## Appendix: The half-descent rule for the surface width

A growing film roughens because atoms land at random, and it smooths when atoms step down to lower layers. For a solid-on-solid film these two effects obey an exact balance. Its consequence is that a width which stays stationary in a large film requires, on average, half a net one-layer descent per deposited atom.

### Premises and conventions

1. The film consists of $N$ columns on a closed lattice, for instance one with periodic boundaries. Column $i$ is filled without gaps from level 1 up to its integer height $h_i\ge 0$. There are no vacancies and no overhangs, and material below level 1 does not move.
2. Each column receives atoms as an independent Poisson process of constant rate $F$. The arrivals do not depend on the surface configuration. An atom arriving at column $i$ first occupies level $h_i+1$.
3. No atom leaves the film. Transport rearranges atoms and leaves their number unchanged. The expected number of levels crossed by transport in a finite time is finite.
4. Heights are counted in layers, so one monolayer (ML) is one atom per column, and $F$ in ML/s is the mean growth rate.

For a single configuration, the mean height and the height variance are

$$\bar h=\frac1N\sum_i h_i,\qquad w=\frac1N\sum_i h_i^2-\bar h^2 .$$

The squared surface width is the expectation $W^2=\langle w\rangle$ over the random histories of the film.

A descent by one level counts as $+1$, an ascent by one level as $-1$, and a move over several levels counts once for each level. A move within a level counts as zero. Let $D$ be the expected net number of levels descended per unit time in the whole film. The number of net descents per deposited atom is then

$$\varphi=\frac{D}{NF}.$$

Moves that follow a landing at once are included in $D$, starting from the landing level $h_i+1$.

### Step 1: the variance as a sum over levels

The atoms of a column of height $h$ occupy the levels $1,2,\dots,h$. The sum of these levels is $h(h+1)/2$, hence

$$h^2=2\sum_{n=1}^{h}n-h .$$

Let $M=\sum_i h_i$ be the number of atoms and $\Lambda$ the sum of the levels of all atoms. Summation over the columns gives

$$w=\frac{2\Lambda-M}{N}-\frac{M^2}{N^2}. \tag{1}$$

The variance therefore depends on the configuration through $M$ and $\Lambda$ alone.

### Step 2: the effect of transport

Transport leaves $M$ unchanged. If an event lowers the sum of levels by $d$, then $\Lambda\to\Lambda-d$, and equation (1) gives

$$\Delta w_{\rm transport}=-\frac{2d}{N}. \tag{2}$$

For a hop from the top of column $i$ to the top of column $j$, the atom starts at level $h_i$ and ends at level $h_j+1$, so $d=h_i-h_j-1$. Equation (2) also covers an exchange process, in which an upper atom enters a lower layer by displacing another atom: the change of $\Lambda$ counts, whichever atom makes the move.

### Step 3: the effect of deposition

An arrival at column $i$ changes $M$ to $M+1$ and $\Lambda$ to $\Lambda+h_i+1$. With $M=N\bar h$, equation (1) gives

$$\Delta w_{\rm deposition}
=\frac{2(h_i+1)-1}{N}-\frac{2M+1}{N^2}
=\frac1N\left[2(h_i-\bar h)+1-\frac1N\right]. \tag{3}$$

By premise 2 every column is equally likely to receive the atom, whatever the heights are. The average of $h_i-\bar h$ over the columns is zero. The expected change per arrival is thus

$$\langle\Delta w_{\rm deposition}\rangle=\frac1N\left(1-\frac1N\right). \tag{4}$$

### Step 4: the balance

The variance is a function of the configuration, so its change during a time interval is the sum of the changes made by the events in that interval. The expected number of arrivals in $dt$ is $NF\,dt$, and each contributes the amount (4). The expected net number of levels descended is $D\,dt=NF\varphi\,dt$, and each contributes $-2/N$. Therefore

$$dW^2=NF\,dt\,\frac1N\left(1-\frac1N\right)-\frac2N\,NF\varphi\,dt ,$$

$$\boxed{\frac{dW^2}{dt}=F\left(1-\frac1N-2\varphi\right)} \tag{5}$$

In the limit $N\to\infty$ this becomes

$$\frac{dW^2}{dt}=F(1-2\varphi). \tag{6}$$

The derivation uses no particular hopping rates, island shapes or step structure. These enter through the value of $\varphi$, which may depend on time.

### Step 5: stationary, periodic and bounded widths

Integration of equation (5) over a time $t$ yields

$$\overline{\varphi}=\frac12\left(1-\frac1N-\frac{W^2(t)-W^2(0)}{Ft}\right), \tag{7}$$

where the bar denotes the time average. Since $F$ is constant, it is also the average per deposited atom. Three cases follow.

- **Stationary width.** If $dW^2/dt=0$, then $\varphi=\frac12(1-1/N)$ at each instant, which tends to $\frac12$ for large $N$.
- **Oscillating width.** If $W^2$ returns to its initial value after a period, the same value holds for the average over that period. Within the period $\varphi$ may vary.
- **Bounded width.** If $0\le W^2\le B$ at all times, equation (7) gives
$$\left|\overline\varphi-\frac12\left(1-\frac1N\right)\right|\le\frac{B}{2Ft},$$
so the long-time average tends to the same value.

The rule concerns net descents, not the fraction of atoms that descend. One atom that goes down two levels balances three atoms that stay on their landing levels, since this gives two descents for four atoms.

### Step 6: expression through layer coverages

Let $N\to\infty$, and let $\theta_n$ be the fraction of columns with $h_i\ge n$. For a given initial film, the number of arrivals in time $t$ has variance $NFt$. The variance of $\bar h$ is therefore $Ft/N$ and vanishes in this limit. The mean height is then the definite number $H=\sum_n\theta_n$, with $dH=F\,dt$. Equation (1) becomes

$$W^2=\sum_{n\ge1}(2n-1)\theta_n-H^2 .$$

For coverages whose sums may be differentiated term by term, $\sum_n d\theta_n/dH=1$ and

$$\frac{dW^2}{dH}=2\sum_n n\frac{d\theta_n}{dH}-1-2H .$$

Comparison with equation (6), written as $dW^2/dH=1-2\varphi$, gives

$$\varphi=1+H-\sum_n n\frac{d\theta_n}{dH}. \tag{8}$$

The term $1+H$ is the mean landing level, and the sum is the mean level at which the film gains material. Their difference is the mean net descent.

**No transport.** Layer $n$ grows by arrivals on columns of height $n-1$, so with $\theta_0=1$ one has $d\theta_n/dH=\theta_{n-1}-\theta_n$. The sum in equation (8) is the mean of $h+1$, namely $H+1$, and $\varphi=0$. A film that starts flat at $H=0$ then has $W^2=H$, the variance of a Poisson distribution of mean $H$.

**Ideal layer-by-layer growth.** Let $m$ layers be complete and let layer $m+1$ have coverage $\theta$, so that $H=m+\theta$. A fraction $\theta$ of the columns has height $m+1$ and the rest has height $m$. This gives

$$W^2=\theta(1-\theta),\qquad \varphi=1+m+\theta-(m+1)=\theta .$$

An atom lands on the unfinished layer with probability $\theta$ and must then descend by one level. The average of $\varphi=\theta$ over a full layer is $\frac12$, although $\varphi$ runs from 0 to 1.

### Step 7: an independent check with two columns

For $N=2$ the stationary state can be found without the balance (5). Let $k=|h_1-h_2|$. An atom that lands on the higher column moves at once to the top of the lower one with probability $p$, where $0<p<1$. It lands one level above the higher column and ends one level above the lower column, so it descends $k$ levels. All other atoms stay where they land.

For $k>0$, an arrival raises $k$ by one with probability $a=(1-p)/2$ and lowers it by one with probability $b=(1+p)/2$. From $k=0$ each arrival leads to $k=1$. In the stationary state the flows between neighbouring values of $k$ balance:

$$\pi_0=b\,\pi_1,\qquad a\,\pi_k=b\,\pi_{k+1}\quad(k\ge1).$$

With $r=a/b$ this gives $\pi_k=(\pi_0/b)\,r^{k-1}$. Since $1-r=p/b$, normalization requires $\pi_0(1+1/p)=1$, or $\pi_0=p/(1+p)$. The arrival rate is the same in every state, so these are also the probabilities in time. A landing on the higher column has probability $\frac12$, and the net descent per atom is

$$\varphi=\sum_{k\ge1}\pi_k\,\frac p2\,k
=\frac p2\,\frac{\pi_0}{b}\,\frac{1}{(1-r)^2}
=\frac{b}{2(1+p)}=\frac14 .$$

This equals $\frac12(1-1/N)$ for $N=2$ and does not depend on $p$. A smaller probability of descent is offset by larger height differences, which make each descent longer.

### Step 8: consequence for growing mounds

Suppose that the width of a large mounded film follows $W^2=C\,H^{2\beta}$ with positive constants $C$ and $\beta$. Equation (6) then requires

$$\varphi=\frac12-\beta C\,H^{2\beta-1}. \tag{9}$$

For $\beta<\frac12$, $\varphi$ approaches $\frac12$ from below while the width still grows without bound. A limiting value of $\frac12$ is therefore necessary for a stationary width but does not prove one. For $\beta=\frac12$ the deficit is constant, with $\varphi=(1-C)/2$. For $\beta>\frac12$, $\varphi$ becomes negative at sufficiently large $H$, so growth of this form requires net ascent.

The plot below shows equation (9) for three exponents $\beta$ with $C=1/2$ held fixed. For $\beta=1/3$ the curve rises towards the stationary value $1/2$ although the width keeps growing, and for $\beta=1/2$ it stays level below that value. For $\beta=2/3$ it falls and crosses into net ascent at $H\approx$ 3.4.

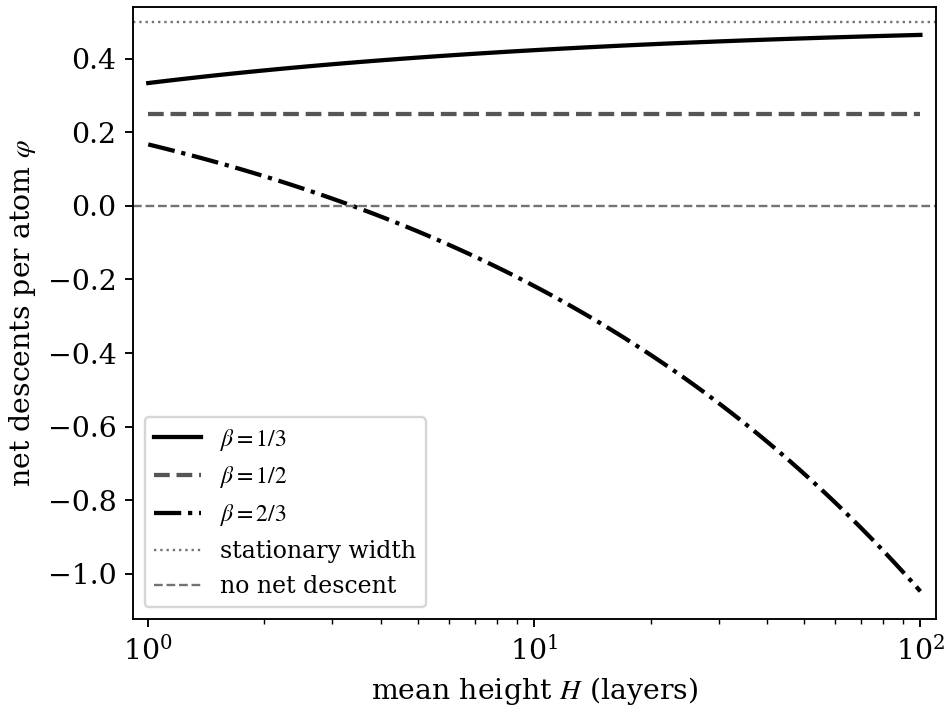

### Numerical illustration: oscillatory growth on GaAs(001)

Consider a large solid-on-solid model of GaAs(001) in which one Ga–As pair is the growth unit. This unit takes the place of the atom in the rule. The growth rate is $F=$ 0.5 ML/s, so one layer takes 2 s. The following coverages are assumed parameters of the model.

- At each completed layer, a fraction $q=$ 0.03 of the columns is one level too low and an equal fraction is one level too high. The remaining columns have the mean height. Hence $W^2=2q=$ 0.0600.
- Half a layer later, four neighbouring levels are exposed with column fractions $s$, $\frac12-s$, $\frac12-s$ and $s$, where $s=$ 0.01. Their distances from the mean are $-\frac32$, $-\frac12$, $\frac12$ and $\frac32$, so $W^2=\frac14+4s=$ 0.290.

In persistent oscillation these two values alternate. Equation (7) with $N\to\infty$ and $Ft=\frac12$ gives the mean descent in each half of the cycle:

| Part of the cycle | Change of $W^2$ | Mean $\varphi$ |
|---|---:|---:|
| First half-layer | 0.230 | 0.270 |
| Second half-layer | −0.230 | 0.730 |
| Full layer | 0 | 0.500 |

The surface roughens in the first half because fewer than half a descent occurs per unit, and the second half makes up the shortfall.

Now let the oscillation decay slowly. During 200 s of growth, which deposits 100 ML, the assumed fraction $q$ at completed layers rises from 0.03 to 0.08. The variance at completion rises by 0.100, and equation (7) gives

$$\overline\varphi=\frac12\left(1-\frac{\Delta W^2}{Ft}\right)= 0.4995 .$$

The deficit from one half is 5.00 × 10⁻⁴ descents per unit, or one missing descent for every 2000 deposited units. Without any net descent, the same deposit would raise $W^2$ by 100.